Angular strain energy of a planar M₂X₂ ring, with Al₂O₂ on dehydroxylated alumina

1. What I am calculating

The ring has two M atoms and two X atoms in the order M–X–M–X, closed by a fourth bond. It is called two-membered because I count the M atoms. With M = Si and X = O it is the two-membered siloxane ring; with M = Al and X = O it is the Al₂O₂ ring of the illustration. I want the smallest angular energy that the closed ring can have when its bond angles would prefer other values.

Premises and conventions:

(a) The four M–X bonds have one fixed length b, and the ring is first taken to be planar. It is then a rhombus.

(b) α is the interior angle M–X–M, with its vertex at X. β is the interior angle X–M–X, with its vertex at M. Their ideal values are α₀ and β₀, both between 0 and π.

(c) Each interior angle costs (k/2)(angle − ideal)². The constant is kX > 0 for an angle with its vertex at X and kM > 0 for an angle with its vertex at M. The subscript names the vertex atom.

(d) Angles in the formulas are in radians, so kX and kM are energies per square radian.

(e) The strain energy E is the sum over the four interior angles, with zero at the ideal angles. Bond stretching, angles to the rest of the surface and interactions across the ring are outside E.

2. The constraint set by ring closure

I put the centre of the rhombus at the origin, the M atoms at (±p, 0) and the X atoms at (0, ±q), with p, q > 0 and p² + q² = b². The diagonals of a rhombus bisect its angles and cross at right angles, so each quarter of the ring is a right triangle with legs p and q. Reading off its two acute angles gives

tan(α/2) = p/q,
tan(β/2) = q/p.

The product of the two tangents is 1. Both half angles lie between 0 and π/2, so they are complementary: α/2 + β/2 = π/2. Hence

α + β = π. (1)

The ideal angles need not obey this. I measure the mismatch by

Δ = α₀ + β₀ − π. (2)

If Δ > 0, the two ideal angles together are too wide for the planar ring.

3. The energy with one free angle

There are two angles of each kind. The factor 2 from counting cancels the 1/2 of the harmonic term:

E = 2·(kX/2)(α − α₀)² + 2·(kM/2)(β − β₀)²
  = kX(α − α₀)² + kM(β − β₀)². (3)

I define the amounts by which the angles fall short of their ideals,

u = α₀ − α,
v = β₀ − β.

Adding them and using (1) gives

u + v = α₀ + β₀ − (α + β) = Δ. (4)

So the ring has to absorb a total shortfall Δ per pair of neighbouring corners. What it can choose is how to divide Δ between the X corner and the M corner.

4. Minimisation

With v = Δ − u, equation (3) becomes

E(u) = kX u² + kM(Δ − u)².

Its derivatives are

dE/du = 2kX u − 2kM(Δ − u),
d²E/du² = 2(kX + kM) > 0.

The second derivative is a positive constant, so the single stationary point is the minimum. Setting the first derivative to zero gives kX u = kM v: at the minimum the restoring moments of the two kinds of corner are equal. Together with (4) this yields

u* = kM Δ/(kX + kM),
v* = kX Δ/(kX + kM). (5)

I insert these into the energy:

E* = kX kM² Δ²/(kX + kM)² + kM kX² Δ²/(kX + kM)²
   = kX kM (kM + kX) Δ²/(kX + kM)².

One factor kX + kM cancels, and the result is

E* = kM kX (α₀ + β₀ − π)²/(kM + kX). (6)

This is the energy of the whole ring, with all four angles counted. The bond length b does not appear, because fixing b sets the size of the rhombus and leaves its angle free.

5. The relaxed angles are attainable

A minimum in u is useful if it belongs to a real rhombus, which needs 0 < α < π. From (5),

α* = α₀ − u* = [kX α₀ + kM(π − β₀)]/(kX + kM),
β* = π − α*. (7)

The first line is a weighted mean of α₀ and π − β₀ with positive weights. Both of these angles lie between 0 and π, so α* does too. The minimum is therefore inside the allowed range for every choice of parameters in premises (b) and (c).

The shape follows from section 2. The M···M diagonal is 2p and the X···X diagonal is 2q, so

(M···M)/(X···X) = tan(α*/2). (8)

If α* < π/2, the M atoms are closer to each other than the X atoms are.

6. Where the energy sits

The two X corners together hold kX u*², and the two M corners hold kM v*². Dividing by (6) gives the shares

X corners: kM/(kX + kM),
M corners: kX/(kX + kM). (9)

The softer kind of corner holds the larger share. It carries the same moment as the stiffer kind but bends further.

Equation (6) can also be written as

E* = K Δ², with 1/K = 1/kX + 1/kM. (10)

The compliances 1/kX and 1/kM add, as for two springs in series that share a total displacement. If kM grows without limit at fixed kX, then K → kX: the M corners keep their ideal angle and the X corners take up all of Δ.

7. Did the rhombus force the answer?

I check this by releasing the equal bond lengths and letting all four interior angles of a planar convex ring vary separately. A diagonal cuts the quadrilateral into two triangles, so its interior angles add up to 2π. Let δᵢ be the ideal minus the actual value at corner i, and kᵢ the constant of that corner. Then

δ₁ + δ₂ + δ₃ + δ₄ = 2α₀ + 2β₀ − 2π = 2Δ,
E = (1/2) Σ kᵢ δᵢ².

I write δᵢ as (√kᵢ δᵢ)(1/√kᵢ) and apply the Cauchy–Schwarz inequality:

(2Δ)² ≤ (Σ kᵢ δᵢ²)(Σ 1/kᵢ) = 2E·(2/kX + 2/kM).

Solving for E gives E ≥ Δ²/(1/kX + 1/kM), which is E* again. Equality requires the same kᵢδᵢ at all four corners, so the two X angles are equal and the two M angles are equal. The rhombus of section 4 meets this condition. Unequal angles at like corners cannot lower the energy.

8. Does folding the ring help?

Now I keep the four equal bonds but drop planarity. Both X atoms are at distance b from both M atoms, so they lie in the plane that bisects the M···M line at right angles. With the M atoms at (±p, 0, 0), I can place the X atoms at

(0, ±q sin(θ/2), q cos(θ/2)), with p² + q² = b².

Here θ is the angle between the two half-planes that meet in the M···M line, and θ = π is the planar ring. The triangle M–X–M still gives p = b sin(α/2) and q = b cos(α/2). The X···X distance is now 2q sin(θ/2), and the isosceles triangle X–M–X gives

sin(β/2) = (q/b) sin(θ/2) = cos(α/2) sin(θ/2). (11)

Since sin(θ/2) ≤ 1, the right side is at most cos(α/2) = sin((π − α)/2). The sine increases from 0 to π/2, so

α + β ≤ π, (12)

with equality for the planar ring. Folding reduces the sum of the angles.

To see what this does to the energy, I use an identity that holds for any u and v:

kX u² + kM v² = K(u + v)² + (kX u − kM v)²/(kX + kM). (13)

Multiplying by kX + kM proves it: the cross terms +2kX kM uv and −2kX kM uv cancel, and the squares agree on both sides. The last term of (13) is not negative, so E ≥ K(u + v)². By (12), u + v = α₀ + β₀ − α − β ≥ Δ. Two cases follow.

If Δ ≥ 0, then (u + v)² ≥ Δ² and E ≥ KΔ² = E*. The planar ring at α* reaches this bound, so planarity is itself a result of minimising the angular energy.

If Δ < 0, then sin(β₀/2) < cos(α₀/2), and (11) has a solution θ < π with α = α₀ and β = β₀. The ring folds until its angular energy is zero. Equation (6) then still gives the energy of the ring held planar, but not that of the ring free to fold.

9. Cost of leaving the minimum, and of changing the ideals

For a planar ring at some other angle α, I have u + v = Δ, and the last term of (13) gives the excess energy. Since u = u* + (α* − α) and v = v* − (α* − α), the difference kX u − kM v equals (kX + kM)(α* − α). Therefore

E(α) = E* + (kX + kM)(α − α*)². (14)

The ideal angles enter E* through their sum. Raising either one by ε changes the relaxed energy by

K[(Δ + ε)² − Δ²] = K(2Δε + ε²). (15)

The relaxed shape does distinguish them: by (7), raising α₀ opens the X angle, while raising β₀ closes it.

10. What this means for hydroxyl condensation

The ring can be closed by the step

HO–M–O–M–OH → M₂O₂ ring + H₂O.

Suppose that every angle term of the open unit, including M–O–H, and the angle of the water molecule are at their ideals, and that the angles to the rest of the surface do not change. The angular energy is then zero before closure and E* after it. Closure therefore has an angular contribution +E*, and the reverse step, ring opening by water, has −E*. The bond energies of the reaction are separate terms.

11. Numerical illustration: a model Al₂O₂ ring on dehydroxylated alumina

I take M = Al and X = O. All four parameters are assumed, so the results belong to this model ring:

ideal Al–O–Al angle α₀ = 125°,
ideal O–Al–O angle β₀ = 110°,
constant at O, kX = 2 eV/rad²,
constant at Al, kM = 6 eV/rad².

The mismatch (2) is Δ = 55.00°, or 0.9599 rad. It is positive, so by section 8 the planar ring is the minimum. The series constant (10) is K = 1.500 eV/rad², and (6) gives

E* = KΔ² = 1.38 eV per ring, or 133 kJ per mole of rings.

From (7), the relaxed angles are α* = 83.75° at O and β* = 96.25° at Al. The O angle falls short of its ideal by 41.25°, and the Al angle by 13.75°. The softer O corners hold a fraction 0.750 of the strain energy. By (8), the ratio of Al···Al to O···O is 0.896, so the Al atoms are the closer pair.

The energy of the whole ring has its minimum at α*, where the O part falls as steeply as the Al part rises. The curves show E from (3) and its two parts against α for the planar ring, with the ideal angles held at α₀ = 125° and β₀ = 110° and the constants at kX = 2 eV/rad² and kM = 6 eV/rad².

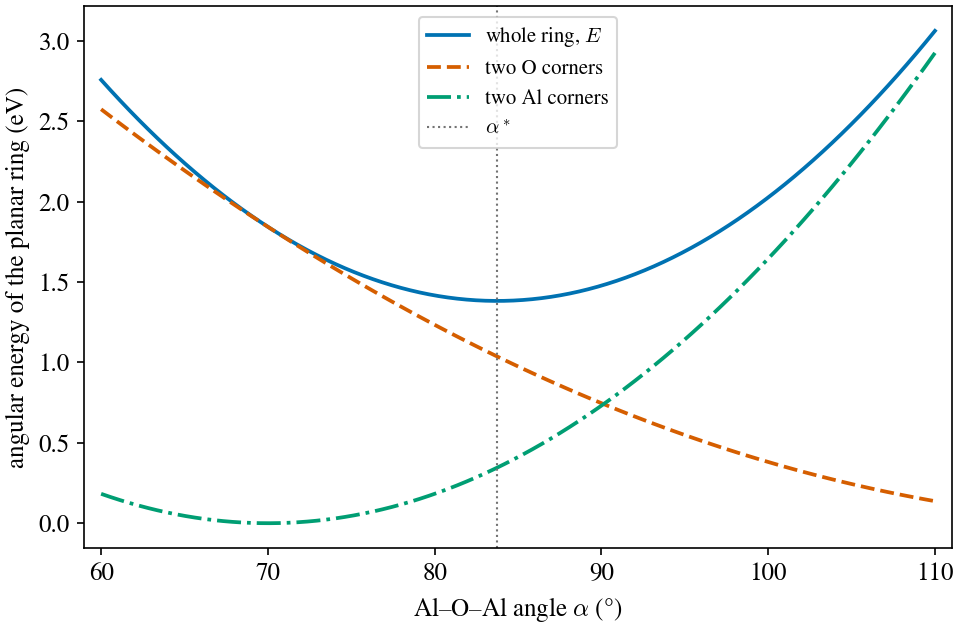

Two other shapes test the minimum. A square ring, with all angles π/2, has 1.48 eV, which exceeds E* by the amount in (14), 0.0952 eV. A ring folded to an assumed θ = 150°, with α minimised again at that fold, has 1.62 eV. Both lie above E*.

Finally, (15) shows how the assumed ideals matter: raising either by one degree raises E* by 0.0507 eV. In this model, closing the ring under the conditions of section 10 costs 1.38 eV of angular energy, and opening it with water releases the same amount.